# Conversion between OPLS Fourier and Ryckaert–Bellemans torsions

## Conventions

Take a chain of four bonded atoms 1–2–3–4 in which neither 1–2–3 nor 2–3–4 is collinear. The dihedral angle $\phi$ is the angle between the projections of the bonds 2→1 and 3→4 on a plane perpendicular to the central bond 2–3. The cis arrangement has $\phi=0$ and the trans arrangement has $\phi=180^\circ$. Angles are in radians in derivatives and integrals.

The OPLS Fourier torsion, with four constant coefficients $F_m$, is

$$V_{\mathrm F}=\tfrac12\left[F_1(1+\cos\phi)+F_2(1-\cos2\phi)+F_3(1+\cos3\phi)+F_4(1-\cos4\phi)\right].\tag{1}$$

The Ryckaert–Bellemans (RB) torsion, with six constant coefficients $C_n$ in the same energy unit, uses the angle $\psi=\phi-180^\circ$, which is zero at trans:

$$V_{\mathrm{RB}}=P(x)=\sum_{n=0}^{5}C_nx^n,\qquad x=\cos\psi=-\cos\phi .\tag{2}$$

Both functions are even in the angle, so the sense in which it is counted has no effect. Since $\cos m\phi=(-1)^m\cos m\psi$, the alternating signs in (1) disappear when it is written in $\psi$:

$$V_{\mathrm F}=\tfrac12\sum_{m=1}^{4}F_m(1-\cos m\psi).\tag{3}$$

In particular $V_{\mathrm F}=0$ at trans.

## Statement

**From OPLS to RB.** Let $K$ be a constant. The identity $V_{\mathrm{RB}}=V_{\mathrm F}+K$ holds at all angles if and only if

$$\begin{aligned}
C_0&=K+F_2+\tfrac12(F_1+F_3), & C_1&=\tfrac12(3F_3-F_1),\\
C_2&=4F_4-F_2, & C_3&=-2F_3,\\
C_4&=-4F_4, & C_5&=0 .
\end{aligned}\tag{4}$$

The choice $K=0$ makes the two energies equal. Any other choice leaves the forces unchanged, because a constant has no gradient.

**From RB to OPLS.** An RB torsion can be written as $V_{\mathrm F}+K$ if and only if $C_5=0$. The coefficients are then unique:

$$\begin{aligned}
F_1&=-2C_1-\tfrac32C_3, & F_2&=-C_2-C_4,\\
F_3&=-\tfrac12C_3, & F_4&=-\tfrac14C_4,\\
K&=C_0+C_1+C_2+C_3+C_4 .
\end{aligned}\tag{5}$$

**Gauche–trans gap.** With the gauche angle fixed at $\phi=60^\circ$, either form gives

$$\Delta_{60}=V(60^\circ)-V(180^\circ)=\tfrac34(F_1+F_2+F_4).\tag{6}$$

This is a difference between two prescribed angles. The angle $60^\circ$ is a stationary point of the torsion if and only if $F_1=2F_2-4F_4$.

## First derivation: multiple-angle polynomials

This route starts from the Fourier form, turns each harmonic into a polynomial in $x$, and compares powers.

### The harmonics as polynomials

Adding the addition theorems for $\cos(m\psi+\psi)$ and $\cos(m\psi-\psi)$ gives

$$\cos(m+1)\psi=2\cos\psi\,\cos m\psi-\cos(m-1)\psi .$$

By induction, $\cos m\psi=T_m(x)$ is a polynomial of degree $m$, the Chebyshev polynomial defined by

$$T_0=1,\qquad T_1=x,\qquad T_{m+1}=2xT_m-T_{m-1}.$$

Three steps of the recurrence give

$$\begin{aligned}
T_2&=2x\cdot x-1=2x^2-1,\\
T_3&=2x(2x^2-1)-x=4x^3-3x,\\
T_4&=2x(4x^3-3x)-(2x^2-1)=8x^4-8x^2+1 .
\end{aligned}$$

The four terms of (3) are therefore

$$\begin{aligned}
\tfrac12F_1(1-T_1)&=\tfrac12F_1-\tfrac12F_1x,\\
\tfrac12F_2(1-T_2)&=F_2-F_2x^2,\\
\tfrac12F_3(1-T_3)&=\tfrac12F_3+\tfrac32F_3x-2F_3x^3,\\
\tfrac12F_4(1-T_4)&=4F_4x^2-4F_4x^4 .
\end{aligned}$$

Adding them, together with $K$, and ordering by powers gives

$$V_{\mathrm F}+K=\left[K+F_2+\tfrac12(F_1+F_3)\right]+\tfrac12(3F_3-F_1)\,x+(4F_4-F_2)\,x^2-2F_3x^3-4F_4x^4 .\tag{7}$$

### Comparison of coefficients

If the $C_n$ have the values (4), then (2) and (7) are the same polynomial, so (4) is sufficient.

Conversely, suppose that the two energies agree at all angles. As $\phi$ runs from $0$ to $180^\circ$, $x$ runs through the interval from $-1$ to $1$. The difference of (2) and (7) is then a polynomial of degree at most five that vanishes on the whole interval. A nonzero polynomial of that degree has at most five roots, so every coefficient of the difference is zero. Hence (4) is also necessary, and it includes $C_5=0$ because (7) has no fifth power.

### Inversion

The relations (4) are triangular and can be solved from the highest power downward. The equations for $C_4$ and $C_3$ give $F_4=-C_4/4$ and $F_3=-C_3/2$. Those for $C_2$ and $C_1$ then give

$$F_2=4F_4-C_2=-C_2-C_4,\qquad F_1=3F_3-2C_1=-2C_1-\tfrac32C_3 .$$

At $x=1$ the left side of (7) equals $K$, because $V_{\mathrm F}$ vanishes at trans, while the polynomial equals the sum of its coefficients. This gives the last line of (5). No step restricts $C_0,\dots,C_4$, so every RB torsion with $C_5=0$ has one OPLS counterpart with one constant $K$.

## Second derivation: Fourier projection

This route starts from the RB form and finds its Fourier coefficients by integration. It makes no use of the polynomials $T_m$.

### Reduction to a set of integrals

For a continuous, even, $2\pi$-periodic function $V(\psi)$ define

$$a_m=\frac1\pi\int_0^{2\pi}V(\psi)\cos m\psi\,d\psi,\qquad m=0,1,2,\dots$$

The sine coefficients vanish by symmetry. By the uniqueness theorem for Fourier series, two such functions are identical if and only if all their $a_m$ agree.

The orthogonality of the cosines, applied to (3), gives the coefficients of $V_{\mathrm F}+K$:

$$\tfrac12a_0=K+\tfrac12\sum_{m=1}^4F_m,\qquad a_m=-\tfrac12F_m\quad(1\le m\le4),\qquad a_m=0\quad(m\ge5).\tag{8}$$

The coefficients of the RB form are

$$a_m=\sum_{n=0}^5C_nI_{n,m},\qquad I_{n,m}=\frac1\pi\int_0^{2\pi}\cos^n\psi\,\cos m\psi\,d\psi .$$

### Evaluation of the integrals

Differentiating twice and using $\sin^2\psi=1-\cos^2\psi$ gives

$$\frac{d^2}{d\psi^2}\cos^n\psi=-n^2\cos^n\psi+n(n-1)\cos^{n-2}\psi ,$$

where the last term is absent for $n=0$ and $n=1$. Multiply by $\cos m\psi/\pi$ and integrate over a period. Two integrations by parts turn the left side into $-m^2I_{n,m}$, since the boundary terms cancel by periodicity. Thus

$$(n^2-m^2)\,I_{n,m}=n(n-1)\,I_{n-2,m}.\tag{9}$$

If $m>n$, or if $n-m$ is odd, the descending sequence $n,n-2,\dots$ never meets $m$. It ends at $0$ or $1$, where the right side of (9) is zero. In both cases $I_{n,m}=0$.

Equation (9) leaves the diagonal integrals $I_{n,n}$ open. For $n\ge1$, insert $\cos\psi\cos n\psi=\cos(n-1)\psi-\sin\psi\sin n\psi$ in their definition:

$$I_{n,n}=I_{n-1,n-1}-\frac1\pi\int_0^{2\pi}\cos^{n-1}\psi\,\sin\psi\,\sin n\psi\,d\psi .$$

The factor $\cos^{n-1}\psi\sin\psi$ is the derivative of $-\cos^n\psi/n$, so one integration by parts shows that the subtracted term equals $I_{n,n}$. Therefore $I_{n,n}=\tfrac12I_{n-1,n-1}$, and with $I_{0,0}=2$,

$$I_{n,n}=2^{1-n}.$$

The remaining nonzero integrals follow from (9):

$$\begin{aligned}
I_{2,0}&=\tfrac12I_{0,0}=1, & I_{4,0}&=\tfrac34I_{2,0}=\tfrac34, & I_{4,2}&=I_{2,2}=\tfrac12,\\
I_{3,1}&=\tfrac34I_{1,1}=\tfrac34, & I_{5,1}&=\tfrac56I_{3,1}=\tfrac58, & I_{5,3}&=\tfrac54I_{3,3}=\tfrac5{16}.
\end{aligned}$$

The Fourier coefficients of the RB torsion are consequently

$$\begin{aligned}
a_0&=2C_0+C_2+\tfrac34C_4, & a_1&=C_1+\tfrac34C_3+\tfrac58C_5,\\
a_2&=\tfrac12(C_2+C_4), & a_3&=\tfrac14C_3+\tfrac5{16}C_5,\\
a_4&=\tfrac18C_4, & a_5&=\tfrac1{16}C_5,
\end{aligned}\tag{10}$$

and $a_m=0$ for $m\ge6$.

### Matching the two spectra

The functions are identical if and only if (8) and (10) agree. The fifth harmonic requires $C_5=0$. The harmonics $m=1,\dots,4$ then give $F_m=-2a_m$, which are the four expressions for $F_m$ in (5). The equation for $a_0$ gives

$$K=\tfrac12a_0+a_1+a_2+a_3+a_4=C_0+C_1+\left(\tfrac12+\tfrac12\right)C_2+\left(\tfrac34+\tfrac14\right)C_3+\left(\tfrac38+\tfrac12+\tfrac18\right)C_4 ,$$

which completes (5).

To obtain the other direction, solve the same equations for the $C_n$. The fourth and third harmonics give $C_4=-4F_4$ and $C_3=-2F_3$. The second and first give

$$C_2=-F_2-C_4=4F_4-F_2,\qquad C_1=-\tfrac12F_1-\tfrac34C_3=\tfrac12(3F_3-F_1).$$

Finally,

$$C_0=K-(C_1+C_2+C_3+C_4)=K+F_2+\tfrac12(F_1+F_3).$$

These are the relations (4).

## What each route assumes

**Shared premises.** Both routes take the definitions (1) and (2): constant coefficients in one energy unit, the factor $\tfrac12$ in the Fourier form, no phase shifts beyond the signs shown, and angles that refer to the same four atoms with origins $180^\circ$ apart. Neither restricts the signs or sizes of the coefficients. Both concern the dihedral term alone. If every other term of a force field is kept, including any nonbonded interaction between atoms 1 and 4, the conversion changes the total energy by the constant $K$.

**The polynomial route** uses the addition theorem for the cosine and the bound on the number of roots of a polynomial. It needs no integration, but it needs a finite Fourier sum, so that the result is a polynomial. Its necessity argument uses less than agreement at all angles: agreement at six angles with distinct cosines already gives six roots and forces (4).

**The projection route** uses periodicity, integration by parts, the orthogonality of the cosines with uniform weight over a full turn, and the uniqueness theorem for continuous periodic functions. It needs the energy over the whole turn. It does not presuppose that an OPLS counterpart exists, since (10) holds for any $C_5$.

## Consequences

### The gap at 60°

At $\phi=60^\circ$ the four brackets in (1) have the values $\tfrac32$, $\tfrac32$, $0$ and $\tfrac32$, and at trans they all vanish. This proves (6). In the RB form the two angles correspond to $x=-\tfrac12$ and $x=1$, so for $C_5=0$

$$\Delta_{60}=P(-\tfrac12)-P(1)=-\tfrac32C_1-\tfrac34C_2-\tfrac98C_3-\tfrac{15}{16}C_4 .$$

When (4) is inserted, the terms in $F_3$ cancel and those in $F_4$ combine as $-3F_4+\tfrac{15}4F_4=\tfrac34F_4$, which returns (6).

Differentiating (1) gives the slope at this angle,

$$\left.\frac{dV}{d\phi}\right|_{60^\circ}=\frac{\sqrt3}{4}\,(2F_2-F_1-4F_4),\tag{11}$$

which vanishes if and only if $F_1=2F_2-4F_4$.

### Stationary points

Since $dx/d\phi=\sin\phi$, the RB form gives

$$V'(\phi)=P'(x)\sin\phi,\qquad V''(\phi)=P''(x)\sin^2\phi+P'(x)\cos\phi .$$

Cis and trans are thus stationary for any coefficients. For $C_5=0$, with the $F_m$ given by (5), the curvatures there are

$$\begin{aligned}
V''(0)&=P'(-1)=\tfrac12(-F_1+4F_2-9F_3+16F_4),\\
V''(180^\circ)&=-P'(1)=\tfrac12(F_1+4F_2+9F_3+16F_4).
\end{aligned}\tag{12}$$

For $C_5=0$ the other stationary points lie at $\phi=\pm\arccos(-x)$, where $x$ is a root between $-1$ and $1$ of

$$P'(x)=C_1+2C_2x+3C_3x^2+4C_4x^3=0.\tag{13}$$

### A shift of the angle by 180°

Adding $180^\circ$ to the angle replaces $x$ by $-x$, and hence $C_n$ by $(-1)^nC_n$. In the Fourier form the same shift reads

$$V_{\mathrm F}(\phi+180^\circ;F_1,F_2,F_3,F_4)=V_{\mathrm F}(\phi;-F_1,F_2,-F_3,F_4)+F_1+F_3 .\tag{14}$$

A polynomial in $\cos\phi$ therefore needs the coefficients $(-1)^nC_n$. Using the unchanged $C_n$ with $\cos\phi$ interchanges cis and trans.

### A nonzero fifth power

Let $\delta a_m$ be the difference between (10) and (8). By orthogonality, the mean square of $V_{\mathrm{RB}}-V_{\mathrm F}-K$ over a full turn is

$$\tfrac14(\delta a_0)^2+\tfrac12\sum_{m\ge1}(\delta a_m)^2 .$$

The five parameters $K,F_1,\dots,F_4$ can cancel $\delta a_0,\dots,\delta a_4$ and have no effect on $\delta a_5$. The least-squares OPLS torsion therefore keeps $F_2$ and $F_4$ from (5) and has

$$F_1=-2C_1-\tfrac32C_3-\tfrac54C_5,\qquad F_3=-\tfrac12C_3-\tfrac58C_5,\qquad K=\sum_{n=0}^4C_n+\tfrac{15}{16}C_5 .$$

The remainder is $\tfrac1{16}C_5\cos5\psi$, with largest magnitude $|C_5|/16$. Deleting $C_5$ and applying (5) instead leaves $C_5\cos^5\psi$, whose largest magnitude is 16 times as great.

## Example: the central bond of a butadiene skeleton

Consider a model of the chain C=C–C=C of a 1,3-butadiene, such as the etch gas hexafluoro-1,3-butadiene, with $\phi$ the dihedral angle of the four carbon atoms. In the model the three bonds at each central carbon are coplanar, with the two outer bonds on opposite sides of the central axis. Two of the four dihedral angles about the central bond then equal $\phi$, and two equal $\phi+180^\circ$. By (14), their four OPLS terms add up to a single term of the form (1) and a constant, which is dropped.

For this single term assume $F_1$ = −8, $F_2$ = 12, $F_3$ = 6 and $F_4$ = −3 kJ/mol. All results below belong to this model and are not data for the molecule. With $K=0$, equation (4) gives $C_5=0$ and the following coefficients in kJ/mol:

| $C_0$ | $C_1$ | $C_2$ | $C_3$ | $C_4$ |
|---|---|---|---|---|
| 11.0 | 13.0 | -24.0 | -12.0 | 12.0 |

Their sum is zero, as (5) requires. By (12), the curvature is -23.0 kJ/mol per rad² at cis, a local maximum, and 23.0 kJ/mol per rad² at trans, a local minimum. By (11), the slope at $60^\circ$ is 19.1 kJ/mol per rad.

The cubic $P'$ is thus negative at $x=-1$, positive at $x=-\tfrac12$ and negative at $x=1$. Because $C_4>0$, it turns positive again beyond $x=1$. Of its three roots, two therefore lie in the physical interval: a gauche minimum below $60^\circ$ and a barrier between $60^\circ$ and trans. Solving (13) locates them, and the two forms give these energies:

| Point | $\phi$ (degrees) | $x$ | $V_{\mathrm F}$ (kJ/mol) | $V_{\mathrm{RB}}$ (kJ/mol) |
|---|---|---|---|---|
| cis | 0 | −1 | -2.00 | -2.00 |
| gauche minimum | 33.4 | -0.835 | -3.77 | -3.77 |
| fixed gauche angle | 60 | −1/2 | 0.75 | 0.75 |
| barrier | 104.0 | 0.241 | 12.61 | 12.61 |
| trans | 180 | 1 | 0 | 0 |

Equation (6) gives $\Delta_{60}$ = 0.75 kJ/mol, which is positive, whereas the gauche minimum lies 3.77 kJ/mol below trans. In this model the gap at the fixed angle and the energy difference between the two minima have opposite signs.

The dihedral angle $\phi$ runs from cis to trans in the plot of $V_{\mathrm F}$ and $V_{\mathrm{RB}}$, drawn for $F_1$ = −8, $F_2$ = 12, $F_3$ = 6 and $F_4$ = −3 kJ/mol with $K=0$; the two curves coincide at every angle. From the gauche minimum at 33.4°, below the trans level, the energy rises to the barrier of 12.61 kJ/mol at 104.0°. It crosses the trans level just before the fixed gauche angle, which is why $\Delta_{60}$ is positive although the gauche minimum is the lower of the two minima.

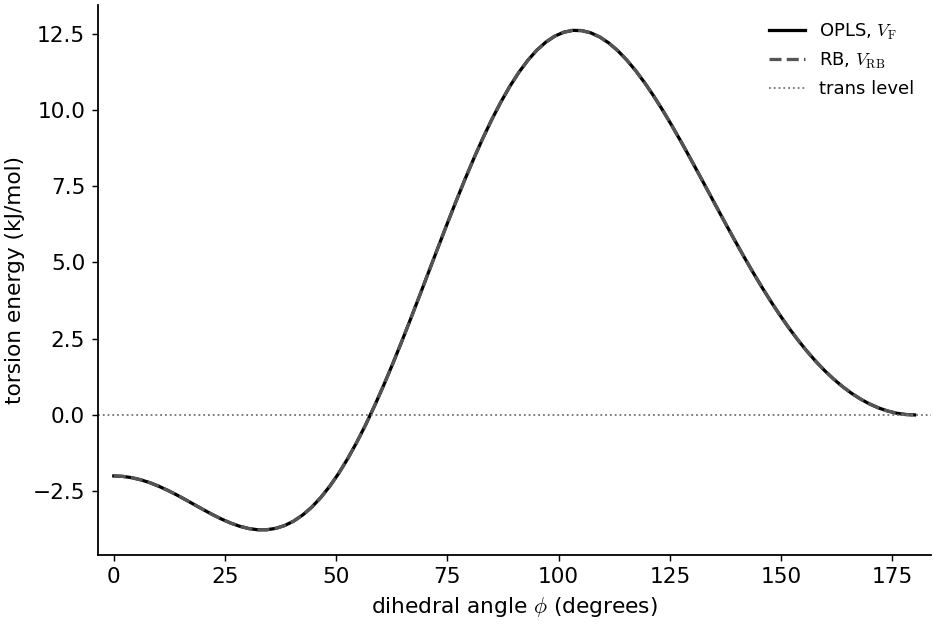

